Dear colleague,

You ask how the conductivity of a metallic nanotube changes when you turn one knob at a time, and whether a Weyl semimetal responds alike. Both answers follow from counting the states that an electric field drives through the Fermi level.

## The count

Take independent electrons of charge $q=-e$ in a long, uniform sample, in linear response to a field $E$ along $z$. They form two groups, R and L, with densities $n_R$, $n_L$ measured from equilibrium. Each group equilibrates internally much faster than it exchanges electrons with the other. With $\mu_5=(\mu_R-\mu_L)/2$, the imbalance is $n_5=n_R-n_L=2g\mu_5$, where $g=\partial n_R/\partial\mu_R$. Exchange relaxes $n_5$ in a time $\tau$, which I hold fixed unless it is the knob.

A pair of chiral branches has energies $\varepsilon_{R,L}=\pm\hbar vk$. Each branch holds $dk/2\pi$ states per length, and $\hbar\,dk/dt=qE$ shifts them all. R therefore gains $qE/2\pi\hbar$ electrons per length and time, and L loses as many. This spectral flow is the chiral anomaly. Let $G$ count the pairs, with a minus sign if R moves along $-z$. Then

$$\frac{dn_5}{dt}=\frac{GqE}{\pi\hbar}-\frac{n_5}{\tau},\qquad j=\frac{Gq\mu_5}{\pi\hbar}.\tag{1}$$

The current $j$ follows because velocity times $dk/2\pi$ equals $d\varepsilon/2\pi\hbar$ for any dispersion. The steady state has

$$\mu_5=\frac{GqE\tau}{2\pi\hbar g},\qquad \sigma=\frac jE=\frac{G^2e^2\tau}{2\pi^2\hbar^2g}.\tag{2}$$

So ask of each knob whether it changes the channel count $G$, the time $\tau$, or the density of states $g$ that shares the pumped charge.

## Your tube

I model it as a Dirac sheet with two valleys and two spins, at zero temperature, rolled to radius $r$ with transverse momenta $m\hbar/r$, $m$ an integer. While the Fermi level cuts the $m=0$ subband alone, $G=4$, R and L are right and left movers, and $g=G/2\pi\hbar v_F$, with $v_F$ the Fermi velocity. Equation (2) becomes

$$\mu_5=-eEv_F\tau,\qquad \sigma=\frac{4e^2v_F\tau}{\pi\hbar}.\tag{3}$$

Assume $v$ = 8 × 10⁵ m/s, $\tau$ = 1 ps, $r$ = 1.5 nm and a Fermi energy $\mu$ = 50 meV above the band crossing. The next subband starts at 351 meV, and $v_F=v$. A field of 10 V/cm gives $\mu_5$ = −0.800 meV. Now reason through three changes.

- **Halve $\tau$.** The same pump builds half the imbalance, so the resistance doubles.
- **Double $\mu$ with a gate.** A linear branch keeps its $g$, so nothing changes.
- **Apply an axial field $B$**, at fixed density and with spin splitting omitted. The vector potential adds a transverse momentum $eBr/2$, so $\varepsilon=\sqrt{(\hbar vk)^2+\Delta^2}$ with $\Delta=ev|B|r/2$. R and L now mean $k>0$ and $k<0$; the flow passes through $k=0$, and (1) still holds. The band flattens, $g$ grows, and the resistance rises.

Fixed density keeps $\hbar vk_F$ at the zero-field $\mu$, so $v_F=v/\sqrt{1+\Delta^2/\mu^2}$. For $\Delta\ll\mu$ I thus predict a resistance factor $1+\Delta^2/2\mu^2$. The last two columns use (3) with the full $v_F$.

The resistance factor $\sigma(0)/\sigma(B)$ is plotted against the axial field at fixed density, for $r$ = 1.5 nm and a zero-field $\mu$ = 50 meV. The quadratic prediction follows the full result $\sqrt{1+\Delta^2/\mu^2}$ at low field and overshoots it as $\Delta$ approaches $\mu$. Doubling $\mu$ to 100 meV, which changes nothing at zero field in the table below, weakens the response to $B$.

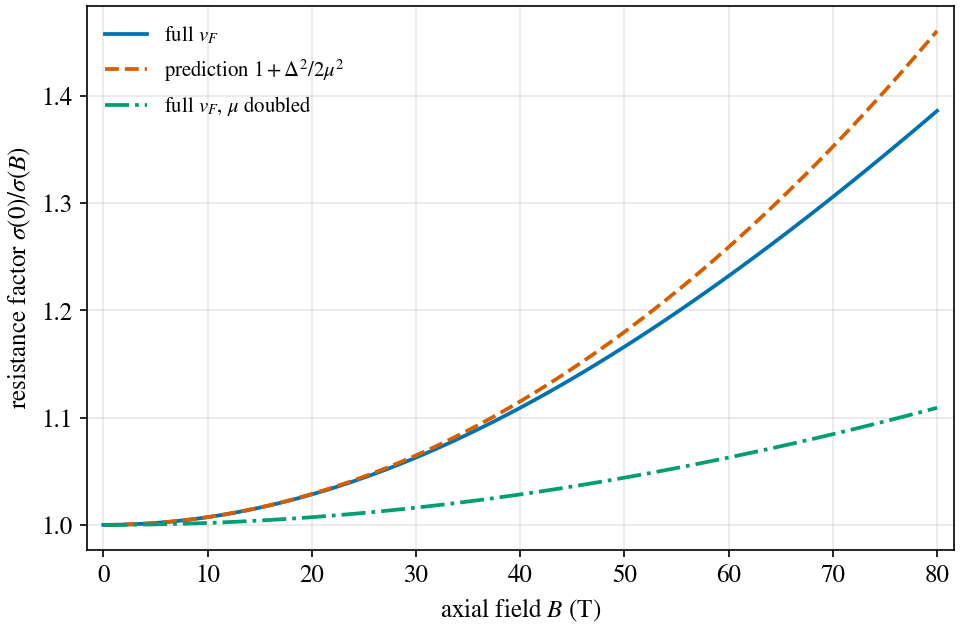

| Change | Predicted factor | Resistance per length $1/\sigma$ (kΩ/μm) | Calculated factor |
|---|---|---|---|
| None | 1 | 4.03 | 1 |
| $\tau$ halved | 2 | 8.07 | 2.000 |
| $\mu$ doubled | 1 | 4.03 | 1.000 |
| $B$ = 20 T | 1.029 | 4.15 | 1.028 |
| $B$ = 40 T | 1.115 | 4.47 | 1.109 |

## A Weyl semimetal

Take two nodes, $H_{R,L}=\pm v\,\mathbf s\cdot\boldsymbol\Pi$, with Pauli matrices $\mathbf s$, $\boldsymbol\Pi=\mathbf p-q\mathbf A$ and $\mathbf B$ along $z$. The operator $(\mathbf s\cdot\boldsymbol\Pi_\perp)^2=\Pi_\perp^2-q\hbar Bs_z$ has eigenvalues $2l\hbar e|B|$, $l=0,1,\dots$ Landau levels with $l\ge1$ have $\varepsilon^2=v^2(\hbar^2k^2+2l\hbar e|B|)$. Being even in $k$, they add neither net flow nor current to an equilibrated node.

The level $l=0$ has $s_z=\operatorname{sgn}(qB)$ and $\varepsilon_{R,L}=\pm\operatorname{sgn}(qB)\hbar vk$: it is a chiral pair like the tube's. Its degeneracy, $e|B|/2\pi\hbar$ per area, makes $G=qB/2\pi\hbar$. With $\tau$ now the intervalley time $\tau_v$, (1) reads

$$\frac{dn_5}{dt}=\frac{e^2\,\mathbf E\cdot\mathbf B}{2\pi^2\hbar^2}-\frac{n_5}{\tau_v},\qquad \mathbf j=\frac{e^2\mu_5\mathbf B}{2\pi^2\hbar^2}.\tag{4}$$

At weak field, where the level spacing obeys $\hbar e|B|v^2/\mu\ll k_BT\ll\mu$, the sum over levels becomes an integral. Then $g$ is the thermal average of $\varepsilon^2/2\pi^2\hbar^3v^3$, and (2) gives the anomaly's longitudinal conductivity

$$\sigma=\frac{e^4v^3\tau_vB^2}{4\pi^2\hbar\,(\mu^2+\pi^2k_B^2T^2/3)}.\tag{5}$$

In the quantum limit, with the $l=1$ edge many $k_BT$ above $\mu$, we have $g=|G|/2\pi\hbar v$ and

$$\sigma=\frac{e^3v\tau_v|B|}{2\pi^2\hbar^2}.\tag{6}$$

Reason first again, with $\mu$ fixed unless it is the knob.

- **Double a weak $B$.** The pump and the current per unit $\mu_5$ both double at fixed $g$, so $\sigma$ quadruples.
- **Double $\mu$.** About four times as many states share the charge, so $\sigma$ falls to about a quarter.
- **Double $T$.** The average $g$ grows, and $\sigma$ falls by a fraction of about $(\pi k_BT/\mu)^2$.
- **Tilt $\mathbf E$ by $\theta$ from $\mathbf B$.** The pump and the projection of $\mathbf j$ on $\mathbf E$ each bring $\cos\theta$.
- **Double $B$ in the quantum limit.** Now $g$ doubles too, so $\sigma$ doubles.

Keep the assumed $v$ and $\mu$, assume $\tau_v$ = 10 ps, and take $T$ = 30 K, so $k_BT$ = 2.59 meV. At 0.02 T the spacing is 0.169 meV, and (5) gives 5.01 S/m. At 10 T the $l=1$ edge lies at 91.8 meV, and (6) gives 1.50 × 10⁶ S/m.

| Change | Predicted factor | $\sigma$ (S/m) | Calculated factor |
|---|---|---|---|
| Weak $B$ doubled | 4 | 20.0 | 4.000 |
| $\mu$ doubled, weak $B$ | 1/4 | 1.26 | 0.252 |
| $T$ doubled, weak $B$ | 0.974 | 4.88 | 0.975 |
| $\theta=\pi/3$, weak $B$ | 1/4 | 1.25 | 0.250 |
| Quantum-limit $B$ doubled | 2 | 3.00 × 10⁶ | 2.000 |

In these models, then, you should find $B^2$ responses of opposite sign to a weak parallel field. The tube's conductivity falls because the field raises $g$ at fixed $G$; the semimetal's rises because the field raises $|G|$ at fixed $g$.